# Data-dependent bitline capacitance in an $8F^2$ folded array

## Problem

A row of an $8F^2$ DRAM array has untwisted folded bitline pairs. Column $k$ owns two adjacent lines, $B_k$ and $\bar B_k$, and the lines lie in the order

$$B_1,\ \bar B_1,\ B_2,\ \bar B_2,\ B_3,\ \bar B_3,\ \dots$$

The selected wordline connects one storage cell to $B_k$ in every column. A reference wordline connects a reference cell of the same capacitance to every $\bar B_k$. All sense amplifiers are enabled at the same moment.

Two data patterns are compared. They refer to the voltage level stored in the cells along the selected wordline:

- **column-alternating**: high, low, high, low, …
- **uniform**: high, high, high, high, …

A high cell makes $B_k$ rise and $\bar B_k$ fall during amplification. A low cell does the reverse.

**Geometry and signals**

| Quantity | Symbol | Value |
|---|---|---|
| Feature size | $F$ | 100 nm |
| Cells on each bitline | $n$ | 256 |
| Differential signal when the amplifiers are enabled | $d_0$ | 100 mV |
| Differential signal required for column selection | $d_1$ | 400 mV |
| Ramp rate of each line, part 5 | $r$ | 100 mV/ns |

**Assumed parameters of the model array**

| Quantity | Symbol | Assumed value |
|---|---|---|
| Line capacitance to fixed electrodes, per length | $c_g$ | 0.4 fF/µm |
| Capacitance between adjacent lines, per length | $c_c$ | 0.1 fF/µm |
| Storage or reference cell capacitance | $C_s$ | 25 fF |
| Transconductance of each amplifier half | $g$ | 100 µA/V |

**Premises**

- All capacitances are linear, and lines couple to their adjacent lines and to fixed electrodes alone.
- Line and access-transistor resistances are zero, so a connected cell follows its bitline. The other plate of each cell is at a fixed potential.
- When the amplifiers are enabled, each pair is split symmetrically about the precharge level $V_p$, with the same $d_0$ in every column.
- The row is closed on itself: the last $\bar B$ is adjacent to $B_1$. The number of columns is even and at least six. This removes the edges and lets the alternating pattern close without a fault.
- In parts 3 and 4, each amplifier is linear up to $d_1$. With $u$ denoting the deviation of a line from $V_p$, it delivers the currents $i_B=-g\,u_{\bar B}$ and $i_{\bar B}=-g\,u_B$ into its two lines.

**Find**

1. the effective capacitance of a bitline as a function of the data in its own column and in the column next to it, when all pairs move symmetrically and at the same rate;
2. its value for the column-alternating and the uniform pattern;
3. the time from $d_0$ to $d_1$ for each pattern;
4. the differential signal in the uniform pattern at the moment when the alternating pattern reaches $d_1$;
5. the capacitances and currents around a single inverted bit in the alternating pattern, when the amplifiers force every pair to move symmetrically at the rate $r$.

## Solution

### 1. Effective capacitance from the line currents

Let $C_g$ be the total capacitance of one line to fixed electrodes, with its connected cell included, and $C_c$ the total capacitance between two adjacent lines. Number the lines by $j$ across the row. The charge on line $j$ changes with its own voltage and with the voltages of its two neighbours, so the current that must be delivered into it is

$$i_j = C_g\,\dot u_j + C_c(\dot u_j-\dot u_{j-1}) + C_c(\dot u_j-\dot u_{j+1}).$$

The effective capacitance is defined as the ratio of this current to the line's own rate of change:

$$C_{\mathrm{eff},j}=\frac{i_j}{\dot u_j}
= C_g + C_c\left(1-\frac{\dot u_{j-1}}{\dot u_j}\right)+C_c\left(1-\frac{\dot u_{j+1}}{\dot u_j}\right).$$

Each coupling capacitor is therefore weighted by a factor that depends on how the neighbour moves:

| Motion of the neighbour | Rate ratio | Contribution |
|---|---|---|
| with the line, at equal rate | $+1$ | $0$ |
| at rest | $0$ | $C_c$ |
| against the line, at equal rate | $-1$ | $2C_c$ |

Now describe the data by a sign: $s_k=+1$ for a high cell and $s_k=-1$ for a low cell. All pairs move symmetrically and at the same rate, and they start from the same $d_0$, so one common function $v(t)$ describes all lines:

$$u_{B,k}=s_k\,v(t),\qquad u_{\bar B,k}=-s_k\,v(t).$$

Take the line $\bar B_k$. One neighbour is its partner $B_k$, which moves against it whatever the data are. This contributes $2C_c$. The other neighbour is the outer line $B_{k+1}$, which belongs to the next column. Its rate ratio is

$$\frac{\dot u_{B,k+1}}{\dot u_{\bar B,k}}=\frac{s_{k+1}\dot v}{-s_k\dot v}=-s_k s_{k+1},$$

where the last step uses $1/s_k=s_k$. The sum of all contributions is

$$\boxed{C_{\mathrm{eff}}(\bar B_k)=C_g+2C_c+C_c\,(1+s_k s_{k+1})}$$

The line $B_k$ faces $\bar B_{k-1}$ on its outer side. The same steps give

$$C_{\mathrm{eff}}(B_k)=C_g+2C_c+C_c\,(1+s_k s_{k-1}).$$

The product of two signs is $+1$ or $-1$, so each line takes one of two values:

- **Different data in the two columns**: the facing outer neighbour moves with the line, and $C_{\mathrm{eff}}=C_g+2C_c$.
- **Equal data in the two columns**: the facing outer neighbour moves against the line, and $C_{\mathrm{eff}}=C_g+4C_c$.

Alternating data thus give the smaller capacitance. The reason is the line order: the two lines that face each other across a column boundary are a $\bar B$ and a $B$, so opposite data make them move in the same direction.

If the selected wordline instead connects its cells to the $\bar B$ lines, and the reference cells are on the $B$ lines, the motion of every line changes sign for the same data. The rate ratios stay the same, and so do the capacitances.

**Check by energy.** Place the fixed electrodes at $V_p$, which leaves the linear capacitances unchanged. In a pattern where all lines have the same $C_{\mathrm{eff}}$, the work delivered to the two lines of a column as $v$ grows from zero is

$$2\int_0^v C_{\mathrm{eff}}\,v'\,dv' = C_{\mathrm{eff}}\,v^2.$$

The stored energy per column consists of two capacitors $C_g$ at voltage $v$, one capacitor $C_c$ inside the pair at voltage $2v$, and one capacitor $C_c$ across the column boundary. The last one has zero voltage for alternating data and a voltage of magnitude $2v$ for uniform data:

$$W_{\mathrm{alt}}=C_gv^2+\tfrac12C_c(2v)^2=(C_g+2C_c)\,v^2,$$

$$W_{\mathrm{uni}}=C_gv^2+\tfrac12C_c(2v)^2+\tfrac12C_c(2v)^2=(C_g+4C_c)\,v^2.$$

Both agree with the result from the currents.

### 2. Values for the two patterns

The bitline pitch is $2F$. A cell area of $8F^2$ then corresponds to a length of $8F^2/2F=4F$ along the bitline for each cell on it. The line length is

$$L=4nF=4\times 256\times 100\ \mathrm{nm}=102.4\ \mathrm{\mu m}.$$

The capacitance to fixed electrodes contains the line and one connected cell:

$$C_g=c_gL+C_s=0.4\ \mathrm{fF/\mu m}\times 102.4\ \mathrm{\mu m}+25\ \mathrm{fF}=65.96\ \mathrm{fF}.$$

The reference cell gives $\bar B_k$ the same $C_g$ as $B_k$. The capacitance between adjacent lines is

$$C_c=c_cL=0.1\ \mathrm{fF/\mu m}\times 102.4\ \mathrm{\mu m}=10.24\ \mathrm{fF}.$$

In the alternating pattern $s_ks_{k+1}=-1$ at every column boundary, and every line has

$$C_{\mathrm{alt}}=C_g+2C_c=65.96\ \mathrm{fF}+2\times 10.24\ \mathrm{fF}=86.44\ \mathrm{fF}.$$

In the uniform pattern $s_ks_{k+1}=+1$ at every boundary, and every line has

$$C_{\mathrm{uni}}=C_g+4C_c=65.96\ \mathrm{fF}+4\times 10.24\ \mathrm{fF}=106.9\ \mathrm{fF}.$$

The ratio is $C_{\mathrm{uni}}/C_{\mathrm{alt}}=1.24$. These values belong to the model array, because they rest on the assumed $c_g$, $c_c$ and $C_s$.

### 3. Amplification time

For symmetric motion $u_{\bar B}=-u_B$, so the amplifier current into $B_k$ is $i_B=-g\,u_{\bar B}=g\,u_B$. The current into $\bar B_k$ is likewise $g\,u_{\bar B}$. Each line is driven further in the direction in which it has already moved.

In both patterns all lines have the same effective capacitance. The equations of all lines then reduce to a single one:

$$C_{\mathrm{eff}}\,\dot v=g\,v .$$

Its solution satisfies the complete set of line equations and the symmetric initial state. Because $C_g>0$, the capacitance matrix is invertible, so the linear system has one solution for a given initial state. Symmetric motion at a common rate is therefore what the model amplifiers produce here.

The differential signal has the magnitude $d=2v$ and obeys the same equation. Separating variables and integrating from $d_0$ to $d_1$ gives

$$t=\frac{C_{\mathrm{eff}}}{g}\int_{d_0}^{d_1}\frac{dd'}{d'}=\frac{C_{\mathrm{eff}}}{g}\,\ln\frac{d_1}{d_0}.$$

The unit of $C_{\mathrm{eff}}/g$ is $\mathrm{F/(A/V)}=\mathrm{(A\,s/V)/(A/V)}=\mathrm{s}$. For alternating data,

$$t_{\mathrm{alt}}=\frac{86.44\ \mathrm{fF}}{100\ \mathrm{\mu A/V}}\,\ln\frac{400\ \mathrm{mV}}{100\ \mathrm{mV}}=1.198\ \mathrm{ns},$$

and for uniform data,

$$t_{\mathrm{uni}}=\frac{106.9\ \mathrm{fF}}{100\ \mathrm{\mu A/V}}\,\ln\frac{400\ \mathrm{mV}}{100\ \mathrm{mV}}=1.482\ \mathrm{ns}.$$

The difference contains the coupling capacitance but not $C_g$:

$$t_{\mathrm{uni}}-t_{\mathrm{alt}}=\frac{2C_c}{g}\,\ln\frac{d_1}{d_0}=0.284\ \mathrm{ns}.$$

With equal initial signals, the uniform pattern is thus the slower of the two, and it sets the earliest column-selection time that serves both.

### 4. Signal in the uniform pattern at $t_{\mathrm{alt}}$

The differential signal in the uniform pattern grows as

$$d_{\mathrm{uni}}(t)=d_0\,\exp\!\left(\frac{g\,t}{C_{\mathrm{uni}}}\right).$$

Insert $t_{\mathrm{alt}}=(C_{\mathrm{alt}}/g)\ln(d_1/d_0)$. The transconductance cancels:

$$d_{\mathrm{uni}}(t_{\mathrm{alt}})=d_0\left(\frac{d_1}{d_0}\right)^{C_{\mathrm{alt}}/C_{\mathrm{uni}}}.$$

The exponent is $C_{\mathrm{alt}}/C_{\mathrm{uni}}=0.8085$, which gives

$$d_{\mathrm{uni}}(t_{\mathrm{alt}})=100\ \mathrm{mV}\times\left(\frac{400\ \mathrm{mV}}{100\ \mathrm{mV}}\right)^{0.8085}=307\ \mathrm{mV}.$$

A column selection timed on the alternating pattern would find the uniform pattern short of the required signal by $d_1-d_{\mathrm{uni}}(t_{\mathrm{alt}})=93.3\ \mathrm{mV}$.

The uniform pattern needs more time for every signal above $d_0$, and its delay grows up to $d_1$. The curves give the time at which each pattern reaches a differential signal $d$, with $d_0=100\ \mathrm{mV}$, $g=100\ \mathrm{\mu A/V}$ and the capacitances of part 2 held fixed. The horizontal line marks $t_{\mathrm{alt}}$ and meets the uniform curve at $307\ \mathrm{mV}$.

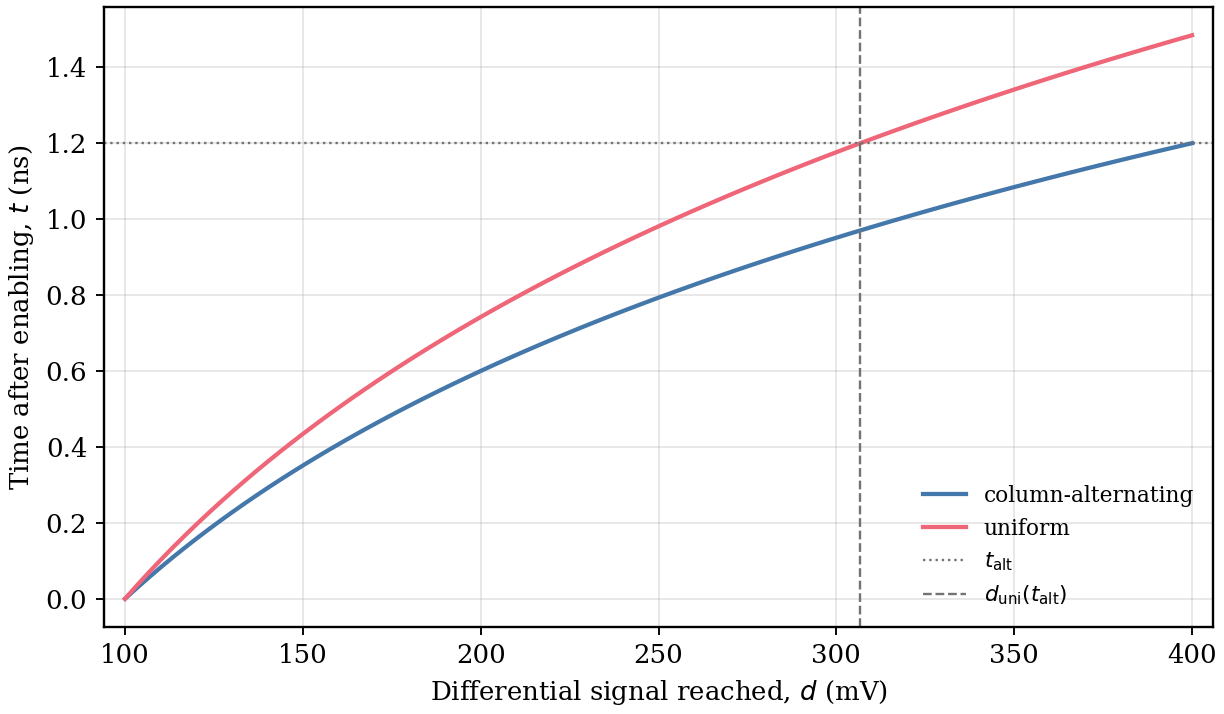

### 5. One inverted bit in the alternating pattern

Let columns 1 to 5 originally store high, low, high, low, high. Inverting column 3 changes this to high, low, low, low, high. The boundaries 2–3 and 3–4 now separate equal data, while 1–2 and 4–5 still separate different data. The boxed formula and its counterpart for $B_k$ give:

| Line | Facing outer neighbour | Its motion relative to the line | $C_{\mathrm{eff}}$ | Value |
|---|---|---|---|---|
| $B_2$ | $\bar B_1$ | with | $C_g+2C_c$ | 86.44 fF |
| $\bar B_2$ | $B_3$ | against | $C_g+4C_c$ | 106.9 fF |
| $B_3$ | $\bar B_2$ | against | $C_g+4C_c$ | 106.9 fF |
| $\bar B_3$ | $B_4$ | against | $C_g+4C_c$ | 106.9 fF |
| $B_4$ | $\bar B_3$ | against | $C_g+4C_c$ | 106.9 fF |
| $\bar B_4$ | $B_5$ | with | $C_g+2C_c$ | 86.44 fF |

The inverted column has the larger capacitance on both lines. Its two neighbouring columns have unequal capacitances within the pair.

At a forced ramp rate of magnitude $r$, a line with the smaller capacitance needs a current of magnitude

$$C_{\mathrm{alt}}\,r=86.44\ \mathrm{fF}\times 100\ \mathrm{mV/ns}=8.64\ \mathrm{\mu A},$$

and a line with the larger capacitance needs

$$C_{\mathrm{uni}}\,r=106.9\ \mathrm{fF}\times 100\ \mathrm{mV/ns}=10.7\ \mathrm{\mu A}.$$

Column 2 stores a low level, so $B_2$ falls and $\bar B_2$ rises. With current into a line counted as positive, the sum of its two currents is

$$i_{B,2}+i_{\bar B,2}=-C_{\mathrm{alt}}\,r+C_{\mathrm{uni}}\,r=2C_c\,r=2.05\ \mathrm{\mu A}.$$

The linear amplifier of part 3 delivers equal and opposite currents when its lines are displaced symmetrically, so their sum is zero. It cannot supply this imbalance, and columns 2 and 4 would not stay symmetric under it. For this pattern the table holds under the forced symmetric motion stated in the problem, and the time formula of part 3 does not carry over.

## Results

| Quantity | Column-alternating | Uniform |
|---|---|---|
| Facing outer neighbours move | with the line | against the line |
| Effective capacitance per line | $C_g+2C_c$ | $C_g+4C_c$ |
| Value in the model array | 86.44 fF | 106.9 fF |
| Time from $d_0$ to $d_1$ | 1.198 ns | 1.482 ns |
| Differential signal at $t_{\mathrm{alt}}$ | 400 mV | 307 mV |